Dear colleague,

A SiGe fin that dissolves while joined electrically to silicon etches faster the smaller its share of the connected area. With Tafel kinetics for both reactions, the current density on the SiGe is

i(f) = i(1) · f^(−s), with s = bc/(ba + bc).    (1)

Here f is the SiGe area divided by the whole connected wetted area, SiGe included. The symbols ba and bc are the anodic and cathodic Tafel slopes, both taken positive and in volts per decade. The reference i(1) is the current density on an isolated piece of the same SiGe in the same solution, where one surface carries both reactions. The quantity in (1) is current per unit SiGe area, which sets the local etch rate.

THE MODEL

The electrode potential E is measured against a fixed reference electrode and increases in the anodic direction. SiGe and silicon share one value of E, because the model has no ohmic drop in the solids, in their contact or in the liquid.

SiGe dissolves with the anodic current density

a(E) = A · exp(E/p), p = ba/ln 10.    (2)

Silicon does not dissolve. The oxidant is reduced on SiGe and silicon alike, with a cathodic current density of magnitude

r(E) = C · exp(−E/q), q = bc/ln 10.    (3)

A and C are the two current densities at E = 0. They are positive and do not depend on f. In terms of p and q the exponent is s = q/(p + q), since the factor ln 10 cancels, and 1 − s = p/(p + q).

Per unit of whole connected area, dissolution supplies the current f·a(E) and reduction consumes r(E). The factor f stands on the anodic side alone, because the oxidant uses the whole area.

FIRST ROUTE: SOLVE THE CURRENT BALANCE

In the steady state no net current leaves the connected piece. Electrons released by dissolution are all taken up by the oxidant, so

f · A · exp(E/p) = C · exp(−E/q).    (4)

Divide by f·A and multiply by exp(E/q):

exp[E · (1/p + 1/q)] = C/(f·A).

Both sides are positive, so the logarithm gives a single potential:

E(f) = [p·q/(p + q)] · ln[C/(f·A)].    (5)

Insert this potential in the anodic law (2). The exponent there is

E(f)/p = [q/(p + q)] · ln[C/(f·A)] = s · ln[C/(f·A)].

The current density on the SiGe is therefore

i(f) = A · [C/(f·A)]^s = A^(1−s) · C^s · f^(−s).    (6)

At f = 1 the last factor is one, so i(1) = A^(1−s) · C^s. Dividing (6) by this value gives (1).

Equation (5) also gives the shift of the potential on coupling:

E(f) − E(1) = −[ba·bc/(ba + bc)] · log10 f.    (7)

For f < 1 the shift is positive. The added silicon draws the SiGe in the anodic direction, and the anodic law turns that shift into a larger dissolution current.

SECOND ROUTE: LET THE INTERFACE CHARGE, THEN USE A MINIMUM

This route starts from the charging of the interface and finds the current without solving for the potential. Let κ be the interfacial capacitance per unit of whole connected area, positive and constant in time. Dissolution leaves electrons in the solid and lowers E; reduction removes electrons and raises E. Hence

κ · dE/dt = r(E) − f·a(E).    (8)

Define the function

Φ(E, f) = f·p·a(E) + q·r(E).    (9)

Since da/dE = a/p and dr/dE = −r/q, its derivative is ∂Φ/∂E = f·a − r. Equation (8) becomes

κ · dE/dt = −∂Φ/∂E.    (10)

The second derivative, f·a/p + r/q, is positive. The slope ∂Φ/∂E thus rises steadily with E, from minus infinity to plus infinity, and vanishes at one potential E*, where Φ has its single minimum. Below E* the potential rises, and above E* it falls. It moves monotonically towards E* and has a limit. At that limit the slope must vanish, since otherwise E would keep changing at a rate bounded away from zero. Every starting potential therefore leads to the minimum of Φ.

The value of this minimum follows from the weighted inequality of arithmetic and geometric means. For positive X and Y and a weight s between 0 and 1,

(1 − s)·X + s·Y ≥ X^(1−s) · Y^s,

with equality when X = Y. Take X = f·a(E) and Y = r(E). Because p = (p + q)·(1 − s) and q = (p + q)·s,

Φ = (p + q) · [(1 − s)·X + s·Y] ≥ (p + q) · X^(1−s) · Y^s.    (11)

On the right, the potential enters through the factor exp{E · [(1 − s)/p − s/q]}. Both terms in the bracket equal 1/(p + q), so they cancel and the bound does not depend on E. The ratio X/Y runs continuously from zero to infinity as E increases, so equality is reached. The minimum value is

m(f) = (p + q) · A^(1−s) · C^s · f^(1−s).    (12)

The current can be read from the way m changes with f. In this step f may be any positive number. Keep the potential E* that belongs to f, and let the area fraction be another value g. Since Φ is linear in the area fraction,

m(g) ≤ Φ(E*, g) = m(f) + (g − f) · p · i(f),    (13)

where i(f) = a(E*) is the wanted current density. For g > f, division by g − f gives

[m(g) − m(f)]/(g − f) ≤ p · i(f).

For g < f the division reverses the inequality. Let g approach f from both sides. Because (12) is differentiable, both quotients tend to the same derivative, and

dm/df = p · i(f).    (14)

Differentiate (12) and use (p + q)·(1 − s) = p:

p · i(f) = p · A^(1−s) · C^s · f^(−s).

Cancelling p gives i(f) = A^(1−s) · C^s · f^(−s), and division by the value at f = 1 gives (1) again.

The charging law also yields a settling time. Write E = E* + u with u small compared with p and q. To first order in u, (10) reads κ · du/dt = −(f·a/p + r/q) · u, with a and r taken at E*. There f·a = r = f·i(f), so u decays exponentially with the time constant

τ = κ · p·q/[(p + q) · f · i(f)].    (15)

WHAT EACH ROUTE ASSUMES

Both routes use the following premises.

1. Dissolution is confined to SiGe and follows the one exponential law (2). The reverse reaction is left out.

2. Reduction follows (3) with the same C and the same bc on SiGe and silicon. This is what makes the isolated SiGe piece the case f = 1 of the same formula.

3. One potential E drives both reactions everywhere, with no ohmic drop.

4. The constants A, C, ba and bc stay the same when f changes. In particular, the oxidant concentration at the surface does not depend on f.

The first route adds the premise that the steady state has been reached. It then needs nothing about capacitance or about how the potential got there.

The second route does not assume the steady state. It assumes the charging law (8) with a positive, constant κ, and derives the approach to the steady state from it. The capacitance affects the settling time (15) but drops out of the settled current. The route also needs f and the kinetic constants to stay fixed while the potential settles.

THE FIN AT 1 % OF THE AREA

For a model fin I take the assumed slopes ba = 80 mV and bc = 120 mV per decade. The exponent is then s = 0.600, and (1) gives

i(f)/i(1) = 15.8.

The potential shift from (7) is 96 mV.

To give the currents a scale, I assume A = 0.02 A/m² and C = 0.2 A/m² at the chosen zero of potential. The isolated SiGe then carries 0.0796 A/m², and the coupled fin carries 1.26 A/m². The ratio of these two values does not depend on A or C, as (1) shows.

Suppose that a layer on the isolated SiGe is removed in 60 s. Let the fin lose a layer of equal thickness, with the same charge passed per unit volume removed, a fixed f and the settled current throughout. The removal time is then inversely proportional to i, and the model fin needs 3.79 s.

With an assumed capacitance κ = 0.2 F/m², the time constant (15) is 0.330 s. It is shorter than the removal time of the fin.

HOW TO READ THE RESULT IN A MEASUREMENT

First, keep current density and total current apart. The dissolution current per unit of whole connected area is

f · i(f) = i(1) · f^(1−s).    (16)

It falls when f falls, while the local density rises. For the model fin it is 0.158 times the value for the isolated SiGe. A logarithmic plot against f has slope −s for the local density and slope 1 − s for the total current at fixed connected area.

How do the local and the total dissolution current change as the SiGe share of a fixed connected area shrinks? The plot shows the current per unit SiGe area and per unit connected area, both divided by i(1), with the slopes held at ba = 80 mV and bc = 120 mV per decade. The two curves meet at f = 1, the isolated SiGe, and separate towards smaller f, where the local density rises while the total current falls.

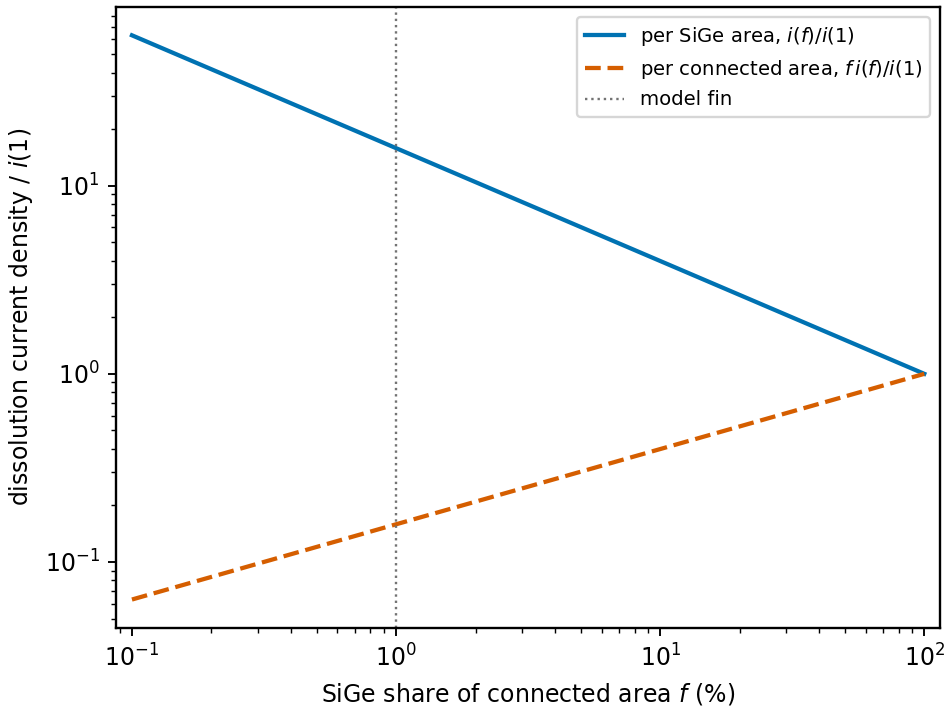

Second, if you know the ratio R of silicon area to SiGe area, use 1/f = 1 + R. Equation (1) becomes

i(f)/i(1) = (1 + R)^s.    (17)

The added 1 is the SiGe surface itself, which also reduces the oxidant. For the present fin R = 99.

Third, the two slopes set how strongly the area matters. If bc tends to zero at fixed ba, s tends to zero and the acceleration disappears: a small potential shift is then enough to bring the reduction current down to what the small anode supplies. If bc grows without bound at fixed ba, s tends to one and i(f) tends to i(1)/f. The reduction current per unit area then no longer responds to potential, and the dissolution current that balances it is all concentrated on the SiGe.

Fourth, two samples are enough to find both slopes within the model. Measure the local current density and the potential on isolated SiGe and on one coupled sample with known f < 1, both settled and carrying no net external current. Let G = i(f)/i(1) and let D = E(f) − E(1). The anodic density has risen by the factor G over the shift D, so (2) gives

ba = D/log10 G.    (18)

The reduction current density has changed by the factor f·G, which is less than one by (16). Equation (3) then gives

bc = D/log10[1/(f·G)].    (19)

A third sample with a different fraction h tests the power law: its current density must be i(1) · h^(−s), with s computed from (18) and (19). If the third sample too has settled and carries no net external current, a departure beyond the measurement uncertainty means that at least one of the shared premises does not hold across the three samples.